# Appendix: Absence of subharmonic steps in the overdamped sinusoidal junction

## A.1 Premises and conventions

A junction with phase difference $\varphi$ carries a supercurrent $I_1f(\varphi)$ in parallel with a resistance $R$. The derivation rests on four premises.

1. The junction is a lumped element without capacitance and without noise, and $I_1$ and $R$ are positive constants.
2. The voltage obeys the Josephson relation $V=(\hbar/2e)\,d\varphi/d\tau$, where $\tau$ is the time and $e>0$ is the elementary charge.
3. The current-phase relation $f$ is $2\pi$-periodic and continuously differentiable. The junction is called sinusoidal if $f(\varphi)=\sin\varphi$.
4. A current source imposes the current $I_1(j+g)$, with a constant bias $j$ and a real periodic drive $g$ of frequency $\nu$ that is independent of $j$. The drive is piecewise continuous and may in addition contain finitely many ideal pulses per period. Its mean need not vanish.

Current conservation reads $(\hbar/2eR)\,d\varphi/d\tau+I_1f(\varphi)=I_1(j+g)$. With $\omega_c=2eRI_1/\hbar$ and the dimensionless time $t=\omega_c\tau$ it becomes

$$
\dot\varphi=j+g(t)-f(\varphi),\qquad g(t+T)=g(t),\qquad T=\frac{\omega_c}{\nu}. \tag{A1}
$$

An ideal pulse $K\delta(t-t_0)$ raises $\varphi$ by $K$, because the other terms of (A1) are bounded and contribute nothing over a vanishing duration. Solutions are taken to be continuous from the right, and one period is the interval $0<t\le T$. Throughout, $i$ is the imaginary unit and an asterisk denotes complex conjugation.

## A.2 Period map, rotation number and steps

Since $f'$ is bounded, (A1) has a unique solution for each initial phase. Define the period map $F_j$ by $\varphi(T)=F_j(\varphi(0))$, with the phase followed on the real line. The periodicity of $g$ makes $\varphi(nT)$ the $n$-th iterate $F_j^n(\varphi(0))$, and the periodicity of $f$ gives $F_j(\varphi+2\pi)=F_j(\varphi)+2\pi$.

Differentiating (A1) with respect to the initial phase gives the linear equation $\dot x=-f'(\varphi)x$ with $x(0)=1$. Differentiating with respect to $j$ gives $\dot x=1-f'(\varphi)x$ with $x(0)=0$. A pulse shifts all solutions equally and leaves $x$ unchanged. The two solutions at $t=T$ are

$$
\frac{\partial F_j}{\partial\varphi}=\exp\left[-\int_0^Tf'(\varphi(t))\,dt\right]>0, \tag{A2}
$$

$$
\frac{\partial F_j}{\partial j}=\int_0^T\exp\left[-\int_t^Tf'(\varphi(t'))\,dt'\right]dt\;\ge\;c, \tag{A3}
$$

where $c=Te^{-LT}>0$ and $L=\max|f'|$.

By (A2), $F_j$ is the lift of an orientation-preserving homeomorphism of the circle. Poincaré's theorem on such maps states that the rotation number

$$
\rho(j)=\lim_{n\to\infty}\frac{F_j^n(\varphi)-\varphi}{2\pi n} \tag{A4}
$$

exists, is independent of $\varphi$ and depends continuously on the map. The phase advances on average by $2\pi\rho$ in the time $1/\nu$, so premise 2 gives the mean voltage

$$
\bar V=\rho\,\frac{h\nu}{2e}. \tag{A5}
$$

If one increasing map lies nowhere below another, induction shows that the same holds for their iterates. Hence (A3) makes $\rho$ a nondecreasing function of $j$. A *step* is an interval of $j$ of nonzero length on which $\rho$ is constant. A step is *subharmonic* if $\rho$ is a fraction that is not an integer.

A sufficient condition for a step follows from the displacement

$$
D(\varphi)=F_j^q(\varphi)-\varphi-2\pi p,
$$

where $p$ and $q\ge1$ are integers. A zero of $D$ is a periodic orbit, and inserting it in (A4) gives $\rho=p/q$. If $D$ takes both signs at some bias, it does so at all neighbouring biases by continuity. It then has a zero at each of them, and there is a step at $\rho=p/q$. In particular, $D$ changes sign at a periodic orbit whose multiplier $\partial F_j^q/\partial\varphi$ differs from 1. **A periodic orbit with a multiplier different from 1 therefore implies a step.**

## A.3 Riccati equation and Möbius map

Let $f=\sin\varphi$, and write $B(t)=j+g(t)$ and $z=e^{i\varphi}$. With $\dot z=iz\dot\varphi$ and $\sin\varphi=(z-z^{-1})/2i$, equation (A1) turns into the Riccati equation

$$
\dot z=\tfrac12+iBz-\tfrac12z^2. \tag{A6}
$$

To solve it, consider the linear system

$$
\frac{d}{dt}\begin{pmatrix}\xi\\ \eta\end{pmatrix}=A\begin{pmatrix}\xi\\ \eta\end{pmatrix},\qquad A=\frac12\begin{pmatrix}iB&1\\ 1&-iB\end{pmatrix}. \tag{A7}
$$

The quotient $z=\xi/\eta$ satisfies

$$
\dot z=\frac{\dot\xi}{\eta}-z\,\frac{\dot\eta}{\eta}=\tfrac12(iBz+1)-\tfrac12z(z-iB),
$$

which is (A6). A pulse of area $K$ multiplies $z$ by $e^{iK}$, and we represent it in (A7) by the matrix $\mathrm{diag}(e^{iK/2},e^{-iK/2})$.

Let $M$ be the matrix that propagates (A7) over one period. Two properties fix its form. First, $A$ is traceless and the pulse matrices have unit determinant, so $\det M=1$ by Liouville's formula. Second, complex conjugation of (A7) shows that $(\eta^*,\xi^*)$ is a solution whenever $(\xi,\eta)$ is, and the pulses respect this symmetry. The solution that starts from $(0,1)$ is thus the conjugate, with its components exchanged, of the one that starts from $(1,0)$. Hence

$$
M=\begin{pmatrix}\alpha&\beta\\ \beta^*&\alpha^*\end{pmatrix},\qquad|\alpha|^2-|\beta|^2=1, \tag{A8}
$$

and the period map of $z$ is the Möbius map

$$
z(T)=\frac{\alpha z(0)+\beta}{\beta^*z(0)+\alpha^*}. \tag{A9}
$$

Its denominator does not vanish on the unit circle, because $|\alpha|>|\beta|$. The bias and the whole waveform of the drive enter (A9) through the two numbers $\alpha$ and $\beta$.

To follow the phase on the real line, choose $\eta=\xi^*$, a relation that the symmetry preserves, and put $\xi=re^{i\varphi/2}$ with $r>0$. Dividing the first row of (A7) by $\xi$ gives $\dot r/r+i\dot\varphi/2=(iB+e^{-i\varphi})/2$, that is,

$$
\dot\varphi=B-\sin\varphi,\qquad\frac{\dot r}{r}=\tfrac12\cos\varphi. \tag{A10}
$$

Half the Josephson phase is therefore the polar angle of a point $\xi$ in the plane, which in one period undergoes the map

$$
\xi\mapsto\alpha\xi+\beta\xi^*. \tag{A11}
$$

As a real linear map of $(\mathrm{Re}\,\xi,\mathrm{Im}\,\xi)$, it has determinant $|\alpha|^2-|\beta|^2=1$ and trace $2\Delta$, where $\Delta=\mathrm{Re}\,\alpha$. Its eigenvalues solve $\lambda^2-2\Delta\lambda+1=0$.

## A.4 The two kinds of period map

### Case $|\Delta|\ge1$: integer rotation number

The eigenvalues are real and nonzero, so (A11) has a real eigendirection. A point $\xi$ on it returns after one period to the same line through the origin. Its polar angle has then changed by $n\pi$ for some integer $n$, and the corresponding phase $\varphi_0$ obeys $F_j(\varphi_0)=\varphi_0+2\pi n$. It follows that $\rho=n$.

By (A2) and (A10), the multiplier of this orbit is $r(0)^2/r(T)^2=\lambda^{-2}$. For $|\Delta|>1$ it differs from 1, so the bias lies on an integer step.

### Case $|\Delta|<1$: rigid rotation

Write $\alpha=\Delta+i\gamma$. Equation (A8) gives $\gamma^2-|\beta|^2=1-\Delta^2>0$, so $\gamma\ne0$. Define

$$
s=\mathrm{sgn}(\gamma)\sqrt{1-\Delta^2},\qquad\zeta=\frac{i\beta}{\gamma+s}. \tag{A12}
$$

Since $|\beta|^2=(\gamma-s)(\gamma+s)$, and $s$ has the sign of $\gamma$, we have $|\zeta|^2=(\gamma-s)/(\gamma+s)<1$. The same factorisation gives $\zeta\beta^*=i(\gamma-s)$, and the definition of $\zeta$ gives $\beta=-i(\gamma+s)\zeta$. Therefore

$$
\alpha-\zeta\beta^*=\Delta+is,\qquad\zeta\alpha^*-\beta=\zeta(\Delta+is).
$$

The number $\Delta+is$ has unit modulus, and we write it as $e^{i\vartheta}$. Under (A11) the combination $w=\xi-\zeta\xi^*$ transforms as

$$
w\mapsto(\alpha-\zeta\beta^*)\,\xi-(\zeta\alpha^*-\beta)\,\xi^*=e^{i\vartheta}w. \tag{A13}
$$

Because $w=re^{i\varphi/2}(1-\zeta e^{-i\varphi})$, twice the polar angle of $w$ is

$$
\chi(\varphi)=\varphi+2\,\mathrm{Arg}\left(1-\zeta e^{-i\varphi}\right). \tag{A14}
$$

The expression in parentheses has a positive real part, so its principal argument is smooth, bounded and periodic in $\varphi$. Differentiation gives

$$
\chi'(\varphi)=\frac{1-|\zeta|^2}{|1-\zeta e^{-i\varphi}|^2}\;\ge\;\mu,\qquad\mu=\frac{1-|\zeta|}{1+|\zeta|}>0, \tag{A15}
$$

so $\chi$ is an increasing change of the phase coordinate.

By (A13), $\chi(F_j(\varphi))-\chi(\varphi)=2\vartheta+4\pi k$ with an integer $k$. The left side is continuous in $\varphi$, so $k$ is the same for all $\varphi$. After $n$ periods $\chi$ has advanced by $n(2\vartheta+4\pi k)$. Since $\chi(\varphi)-\varphi$ is bounded, (A4) identifies the advance per period with $2\pi\rho$. Thus

$$
\chi(F_j(\varphi))=\chi(\varphi)+2\pi\rho,\qquad\cos\pi\rho=\Delta. \tag{A16}
$$

With $|\Delta|<1$, the second relation excludes integer $\rho$. The two cases are exhaustive, so $\rho$ is a non-integer if and only if $|\Delta|<1$.

If $\rho=p/q$ in this case, iterating (A16) $q$ times gives $F_j^q(\varphi)=\varphi+2\pi p$ for every $\varphi$. All orbits are then periodic with multiplier 1, and the displacement $D$ vanishes identically.

## A.5 Absence of subharmonic steps

Take a bias $j$ at which $\rho(j)$ is not an integer, and keep the function $\chi$ and the constant $\mu$ that belong to this bias. For any $\delta>0$, integration of (A3) gives

$$
F_{j+\delta}(\varphi)\ge F_j(\varphi)+c\,\delta.
$$

Applying $\chi$ to both sides and using (A15) and (A16), we obtain

$$
\chi(F_{j+\delta}(\varphi))\ge\chi(\varphi)+2\pi\rho(j)+\mu c\,\delta.
$$

This holds for every $\varphi$, so it can be applied to each period in turn. In $n$ periods at the bias $j+\delta$, the coordinate $\chi$ advances by at least $n[2\pi\rho(j)+\mu c\delta]$. We divide by $2\pi n$ and let $n\to\infty$, using again that $\chi(\varphi)-\varphi$ is bounded. The same argument with reversed inequalities applies at $j-\delta$. The results are

$$
\rho(j+\delta)\ge\rho(j)+\frac{\mu c\,\delta}{2\pi},\qquad\rho(j-\delta)\le\rho(j)-\frac{\mu c\,\delta}{2\pi}. \tag{A17}
$$

A non-integer value of $\rho$, rational or irrational, is therefore taken at a single bias. This proves the theorem of Renne and Polder and of Waldram and Wu:

**Under premises 1–4 with $f=\sin\varphi$, for any waveform, amplitude and frequency of the drive, steps occur only at integer rotation number, that is, at the voltages $\bar V=nh\nu/2e$.**

## A.6 Counterexample: a skewed current-phase relation

As a model of a graphene junction we assume the skewed relation

$$
f(\varphi)=\sin\varphi-\epsilon\sin2\varphi,\qquad0<\epsilon<\tfrac12, \tag{A18}
$$

and retain premises 1–4. Setting $f'=0$ places the maximum at $\cos\varphi_m=(1-\sqrt{1+32\epsilon^2})/8\epsilon$, which is negative, so $\varphi_m>\pi/2$. The second harmonic adds $\epsilon(z^3-z^{-1})/2$ to the right side of (A6), which is then no longer a Riccati equation. Section A.2 remains valid, since it holds for general $f$.

We compare the two junctions under one pulse of area $\pi$ per period,

$$
g(t)=\pi\sum_n\delta(t-nT). \tag{A19}
$$

Each pulse carries the charge $\pi I_1/\omega_c=h/4eR$, and $I_1j$ is the current between pulses. For both junctions $f(0)=f(\pi)=0$. At $j=0$ a phase that starts at 0 rests there for one period, jumps to $\pi$, rests again and jumps to $2\pi$. Both junctions thus have $\rho(0)=1/2$.

### The sinusoidal junction

Between pulses $A$ is constant and $A^2$ is $\kappa^2/4$ times the unit matrix, where $\kappa=\sqrt{1-j^2}$ for $|j|<1$. Summing the exponential series and applying the pulse gives

$$
M=\begin{pmatrix}i&0\\0&-i\end{pmatrix}\left[\cosh\frac{\kappa T}{2}+\frac{2A}{\kappa}\sinh\frac{\kappa T}{2}\right],\qquad\Delta=-\frac{j}{\kappa}\sinh\frac{\kappa T}{2}.
$$

Since $\sinh x/x$ increases for $x>0$, we have $|\Delta|\le|j|\sinh(T/2)$. For $|j|<1$ and $|j|\sinh(T/2)<1$, equation (A16) and the continuity of $\rho$ then give

$$
\rho_{\sin}(j)=\frac12+\frac1\pi\arcsin\left(\frac{j}{\kappa}\sinh\frac{\kappa T}{2}\right). \tag{A20}
$$

The rotation number passes through $1/2$ with the nonzero slope $\sinh(T/2)/\pi$.

### The skewed junction

By (A2), the multiplier of the orbit $0\to\pi\to2\pi$ is

$$
\Lambda=e^{-T[f'(0)+f'(\pi)]}=e^{4\epsilon T}, \tag{A21}
$$

because $f'(0)=1-2\epsilon$ and $f'(\pi)=-1-2\epsilon$. It differs from 1, so the criterion of Section A.2 gives **a step at $\rho=1/2$** for every $T>0$ and every $\epsilon$ in the range of (A18).

The step survives a finite pulse duration. Replace each ideal pulse by a rectangular one of the same area that occupies the last interval $t_p$ of the period. The two solutions coincide up to $T-t_p$, and afterwards each changes by $\pi$ plus an amount of modulus at most $t_p(|j|+\max|f|)$. The period maps therefore converge uniformly as $t_p\to0$, and $D$ still takes both signs for sufficiently small $t_p$.

### Bounds on the width of the half step

Return to the ideal pulses. Since $f$ is odd, $F_{-j}(-\varphi)=2\pi-F_j(\varphi)$, whence $\rho(-j)=1-\rho(j)$. The half step is symmetric about $j=0$.

For an upper bound, note that $j-f(\varphi)\ge(j-\epsilon)-\sin\varphi$. The comparison theorem for scalar differential equations gives $\rho(j)\ge\rho_{\sin}(j-\epsilon)$, and by (A17) the right side exceeds $1/2$ for $j>\epsilon$. The step lies within $|j|\le\epsilon$.

For a lower bound we construct a periodic orbit at positive bias. Let $\theta$ be the phase with the accumulated jumps subtracted. It is continuous and obeys $\dot\theta=j+\epsilon\sin2\theta\mp\sin\theta$, with the upper sign in the first period and the lower sign in the second. For $0<\theta<\pi$ put $y=\ln\tan(\theta/2)$, so that $\dot y=\dot\theta/\sin\theta$, $\sin\theta=1/\cosh y$ and $\cos\theta=-\tanh y$. Then

$$
\dot y=u(y)\mp1,\qquad u(y)=j\cosh y-2\epsilon\tanh y. \tag{A22}
$$

Suppose that $|u|<1$ on an interval $y_0-d\le y\le y_0+d$. Then $y$ falls across the interval in the time $\int dy/(1-u)$ under the upper sign, and rises back in the time $\int dy/(1+u)$ under the lower sign. If both times equal $T$, the orbit closes and $\varphi$ gains $2\pi$ from the two pulses. Half the sum and half the difference of the two conditions are

$$
\int_{y_0-d}^{y_0+d}\frac{dy}{1-u^2}=T,\qquad\int_{y_0-d}^{y_0+d}\frac{u\,dy}{1-u^2}=0. \tag{A23}
$$

We choose $y_0=\operatorname{arsinh}1$, which corresponds to $\theta=3\pi/4$, where the term $\epsilon\sin2\theta$ is most negative. A solution $(d,j_*)$ of (A23) with $j_*>0$ has $\rho(j_*)=1/2$. By symmetry and monotonicity, $\rho=1/2$ on the whole interval $|j|\le j_*$. The width $W$ of the half step in current therefore satisfies

$$
2j_*I_1\le W\le2\epsilon I_1. \tag{A24}
$$

## A.7 Numerical illustration

For the model graphene junction we assume $I_1=$ 200 nA, $R=$ 50 Ω and $\epsilon=$ 0.2, so the results below are those of the model. The supercurrent has its maximum at $\varphi_m/\pi=$ 0.603. The pulses (A19) are applied at $\nu=$ 20 GHz, and each carries 129 elementary charges. The dimensionless period is $T=$ 1.52, and integer steps are spaced by $h\nu/2e=$ 41.36 μV.

The multiplier (A21) is $\Lambda=$ 3.37, against 1 for the sinusoidal junction. Numerical solution of (A23) gives $d=$ 0.758 and $j_*=$ 0.166. On the interval of integration $|u|\le j_*\cosh(y_0+d)+2\epsilon$, which equals 0.843 and is below 1, as the construction requires. The product $j_*\sinh(T/2)=$ 0.138 is also below 1, so (A20) applies to a sinusoidal junction with the same $I_1$, $R$ and drive. Equation (A5) gives the following mean voltages.

| Bias $j$ | Current $I_1j$ (nA) | $\bar V$, sinusoidal (μV) | $\bar V$, skewed (μV) |
|---|---|---|---|
| $-j_*$ | −33.1 | 18.86 | 20.68 |
| 0 | 0 | 20.68 | 20.68 |
| $j_*$ | 33.1 | 22.50 | 20.68 |

Across this range of bias the voltage of the sinusoidal junction rises strictly, by 3.64 μV in total, and equals $h\nu/4e$ at the single bias $j=0$. The skewed junction stays locked at $h\nu/4e$ throughout, on a half step whose width lies, by (A24), between 66.3 nA and 80 nA.

The sinusoidal junction (curve) and the skewed junction with $\epsilon=$ 0.2 (points) are compared in the plot of mean voltage against bias current, both for $I_1=$ 200 nA, $R=$ 50 Ω and the pulses (A19) at $\nu=$ 20 GHz. The curve, from (A20), crosses $h\nu/4e$ without a plateau, whereas the points stay at this voltage over the range $|j|\le j_*$ in which locking has been proved. Each edge of the half step lies between the outermost point and the neighbouring vertical line at $\pm\epsilon I_1$.

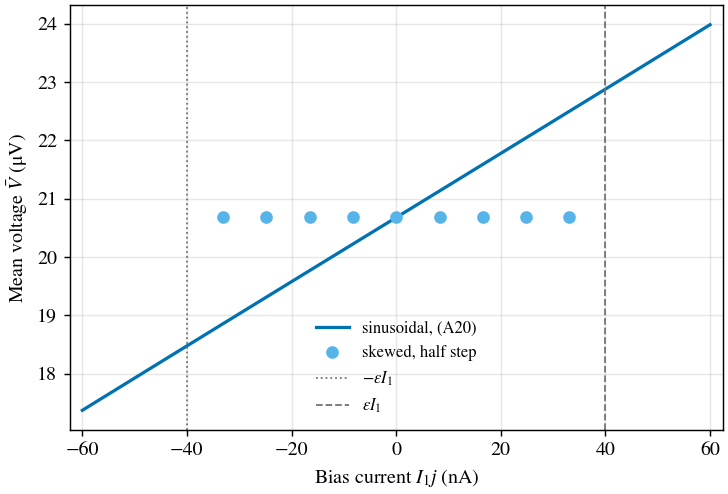

